Appendix A. Exact inverse sampling of the screened Rutherford angle

A.1 Premises and conventions

An electron of rest mass m, charge −e and kinetic energy T > 0 has total energy E = T + mc². Its momentum p = ħk follows from (pc)² = T(T + 2mc²), and its speed is v = pc²/E. In a collision with an atom of atomic number Z it is deflected through the polar angle θ, measured from the incoming direction with 0 ≤ θ ≤ π, and through the azimuth φ about that direction. SI units are used, and κ stands for e²/(4πε₀). The derivation rests on four premises.

P1. The atom is a fixed centre of force that neither recoils nor becomes excited. The collision is therefore elastic, and the wave number k is the same before and after it.

P2. At the position x, a distance r = |x| from the nucleus, the potential energy of the electron is a Coulomb attraction screened over a finite length a > 0:

V(r) = −(Zκ/r) exp(−r/a).   (1)

P3. Spin is left out. The electron obeys the stationary Klein–Gordon equation, and the scattering amplitude is taken to first order in V (first Born approximation).

P4. R and R′ are independent random numbers, each uniform on the open interval (0, 1), so that Prob(R ≤ y) = y for 0 ≤ y ≤ 1.

Premises P1 to P3 fix the cross section. Premise P4 is used to turn that cross section into a rule for drawing angles.

A.2 The cross section

The stationary Klein–Gordon equation reads (E − V)²ψ = (−ħ²c²∇² + m²c⁴)ψ. Insert E² − m²c⁴ = (ħck)² and drop the term V², which is of second order and is excluded by P3. What remains is

(∇² + k²)ψ = [2EV/(ħc)²] ψ.   (2)

The outgoing Green function of the operator on the left is −exp(ikr)/(4πr). To first order in V, the function ψ on the right is replaced by the incident plane wave exp(ik₁·x). Far from the atom the scattered wave then has the form f exp(ikr)/r, with the amplitude

f = −[E/(2πħ²c²)] ∫ V(r) exp(−iq·x) d³x.   (3)

Here q = k₂ − k₁ is the difference between the outgoing and incoming wave vectors; below, q also denotes its magnitude. Integrating exp(−iq·x) over the directions of x gives 4π sin(qr)/(qr). With the potential (1), the remaining radial integral runs from 0 to ∞ and is elementary:

∫ V exp(−iq·x) d³x = −(4πZκ/q) ∫ exp(−r/a) sin(qr) dr = −4πZκ/(q² + 1/a²).   (4)

By P1 both wave vectors have length k, so q² = 2k²(1 − cosθ). The denominator in (4) becomes

q² + 1/a² = 2k²(1 − cosθ + 2η),   with η = 1/(2ka)².   (5)

This equation defines the screening parameter η and fixes the convention that it enters beside 1 − cosθ with a factor 2. Substituting (4) and (5) into (3) gives f = b/(1 − cosθ + 2η), where the length b is ZκE/(pc)² = Zκ/(pv). The incoming and outgoing speeds are equal, so the differential cross section is |f|²:

dσ/dΩ = b²/(1 − cosθ + 2η)².   (6)

This is the screened Rutherford cross section. The steps that follow use the form (6) with η > 0 and P4. They hold for any positive η and b that are independent of the angles, whether or not these are taken from P1 to P3.

A.3 Normalisation and cumulative distribution

Introduce the variable

s = (1 − cosθ)/2 = sin²(θ/2),

which increases strictly from 0 to 1 as θ goes from 0 to π. Since ds = (1/2) sinθ dθ, the element of solid angle is dΩ = sinθ dθ dφ = 2 ds dφ. Also 1 − cosθ + 2η = 2(s + η), so that (6) becomes

dσ = b² ds dφ/[2(s + η)²].   (7)

The integral needed for both the total cross section and the cumulative distribution is

∫₀ˢ ds′/(s′ + η)² = 1/η − 1/(s + η) = s/[η(s + η)].   (8)

Setting s = 1 in (8) and integrating (7) over the azimuth, which supplies a factor 2π, gives the total elastic cross section

σ = πb²/[η(1 + η)].   (9)

It is finite because η > 0. Given that a collision takes place, the probability of scattering into ds dφ is dσ/σ. By (7) and (9) this is the product of dφ/(2π) and w(s) ds, with

w(s) = η(1 + η)/(s + η)².   (10)

The factorisation shows that the azimuth is uniform and independent of the polar angle. The length b has cancelled, so η determines the whole angular distribution. The probability that the variable does not exceed a given value s follows from (8) and (10):

F(s) = ∫₀ˢ w(s′) ds′ = (1 + η)s/(s + η).   (11)

This function is continuous, with F(0) = 0 and F(1) = 1, and its derivative w is positive. It therefore maps the interval [0, 1] one to one onto itself and has a strictly increasing inverse, which will be called G.

A.4 Inversion and proof of the sampling rule

To find G, set F(s) = R and multiply by the positive quantity s + η:

(1 + η)s = Rs + ηR.

Collecting the terms in s gives (1 + η − R)s = ηR. The coefficient 1 + η − R exceeds η for every R in (0, 1), so division by it is allowed:

s = G(R) = ηR/(1 + η − R).   (12)

Since cosθ = 1 − 2s, the polar angle is given by

cosθ = 1 − 2ηR/(1 + η − R).   (13)

The right side tends to 1 as R → 0 and to −1 as R → 1, and it decreases strictly in between. Every draw thus gives one admissible angle, and no draw has to be rejected.

It remains to prove that these angles have the required distribution. Take any s₀ in [0, 1]. Because F is strictly increasing and F(G(R)) = R, the event G(R) ≤ s₀ is the same as the event R ≤ F(s₀). Premise P4 then gives

Prob(G(R) ≤ s₀) = Prob(R ≤ F(s₀)) = F(s₀).   (14)

The generated variable has the cumulative distribution (11) at every s₀, and a cumulative distribution determines a probability law. No expansion in θ or η was made after (6). Equation (13) therefore samples the cross section (6) exactly, at all angles and for every η > 0.

The azimuth is drawn as φ = 2πR′, which by P4 is uniform and independent of θ. Let u be the unit vector along the incoming direction, and let e₁ and e₂ complete it to an orthonormal basis. The outgoing direction is then

u′ = u cosθ + (e₁ cosφ + e₂ sinφ) sinθ.

A.5 Consequences

Half-angle form. Equation (12) gives cos²(θ/2) = 1 − s = (1 + η)(1 − R)/(1 + η − R). Dividing s by this expression removes the common denominator:

tan²(θ/2) = ηR/[(1 + η)(1 − R)].   (15)

The product of the same two expressions gives the sine needed for u′, since sin²θ = 4s(1 − s) and sinθ is not negative:

sinθ = 2√[η(1 + η)R(1 − R)]/(1 + η − R).

Median. By (14), the angle generated from a given R is the one below which a fraction R of all collisions fall. The median θₘ belongs to R = 1/2, for which (13) gives cosθₘ = 1/(1 + 2η) and (15) gives tan²(θₘ/2) = η/(1 + η). The sampling rule can therefore be written

tan(θ/2) = tan(θₘ/2) √[R/(1 − R)].   (16)

In this form screening enters as a single scale factor on tan(θ/2).

Large angles. The probability of exceeding a given s is 1 − F(s) = η(1 − s)/(s + η). At s = 1/2 this is the probability that one collision turns the electron into the backward hemisphere:

Prob(θ > π/2) = η/(1 + 2η).   (17)

For η → ∞ it tends to 1/2, and (13) tends to cosθ = 1 − 2R, the rule for isotropic scattering.

Mean deflection. By (14), an average over collisions is an integral over R from 0 to 1. Writing R/(1 + η − R) = (1 + η)/(1 + η − R) − 1 and integrating term by term gives

⟨1 − cosθ⟩ = ∫₀¹ 2G(R) dR = 2η[(1 + η) ln(1 + 1/η) − 1].   (18)

The transport cross section, defined as σₜ = ∫(1 − cosθ) dσ, equals σ⟨1 − cosθ⟩. Starting the same integral at R₀ instead of 0 gives the share of σₜ that is due to draws with R > R₀:

S(R₀) = {(1 + η) ln[(1 + η − R₀)/η] − (1 − R₀)} / {(1 + η) ln(1 + 1/η) − 1}.   (19)

A.6 Numerical illustration: 50 keV electrons in chromium on a photomask

Take T = 50 keV and Z = 24. The screening length is assumed to be the Thomas–Fermi length a = (9π²/128)^(1/3) a₀ Z^(−1/3), where a₀ is the Bohr radius; this gives a = 0.0162 nm. The absorber film is modelled as a set of independently scattering atoms with an assumed number density n = 8 × 10²² cm⁻³ and an assumed thickness d = 60 nm. The results below belong to this model, with premises P1 to P4.

The kinematic relations give pc = 231.5 keV, v/c = 0.413 and k = 1173 nm⁻¹. Hence ka = 19.1, and (5) gives η = 6.88 × 10⁻⁴. With b = 3.62 × 10⁻⁴ nm, the total cross section (9) is σ = 5.97 × 10⁻⁴ nm². The collision probability per unit path length is nσ, so the mean free path is 1/(nσ) = 21.0 nm. At fixed energy, a path of length d contains on average nσd = 2.86 collisions.

For each collision the angle follows from (13). Five values of R give:

R = 0.1:   1 − cosθ = 1.53 × 10⁻⁴,   θ = 1.00°
R = 0.5:   1 − cosθ = 0.00137,   θ = 3.00°
R = 0.9:   1 − cosθ = 0.0123,   θ = 9.00°
R = 0.99:   1 − cosθ = 0.128,   θ = 29.3°
R = 0.999:   1 − cosθ = 0.815,   θ = 79.3°

Half of all collisions deflect the electron by less than the median θₘ = 3.00°. By (17), the probability of a deflection into the backward hemisphere is 6.87 × 10⁻⁴ per collision. Equation (18) gives ⟨1 − cosθ⟩ = 0.00866, and so σₜ = 5.16 × 10⁻⁶ nm². Finally, the draws with R > 0.99, which produce the angles above 29.3°, make up a fraction 0.010 of the collisions, and by (19) they supply a fraction 0.43 of the transport cross section.

The plot below shows, for T = 50 keV and Z = 24, the fraction F of collisions with a deflection smaller than θ, from (11), and the share 1 − S(F) of σₜ that they supply, from (19); the sampling rule amounts to reading off the angle at which the first curve reaches the height R. The collisions cluster within a few degrees, whereas σₜ builds up over the whole range of larger angles. The half of the collisions below the median θₘ = 3.00° supplies only a fraction 0.031 of σₜ.

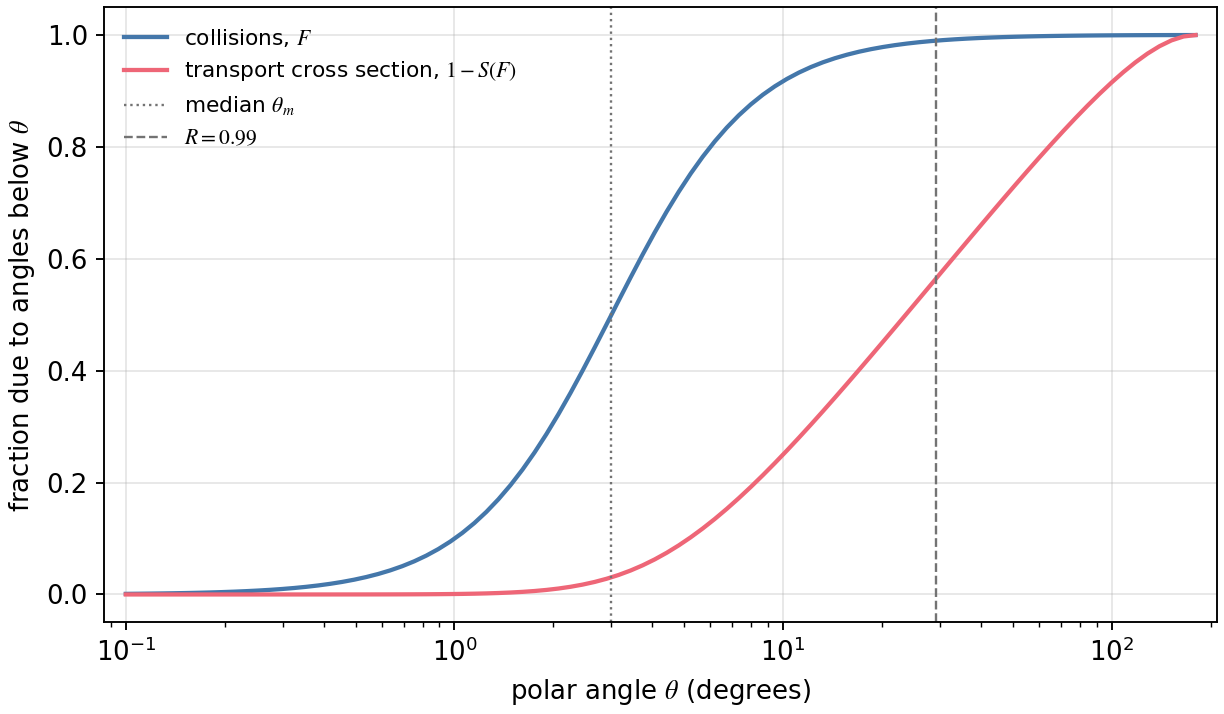

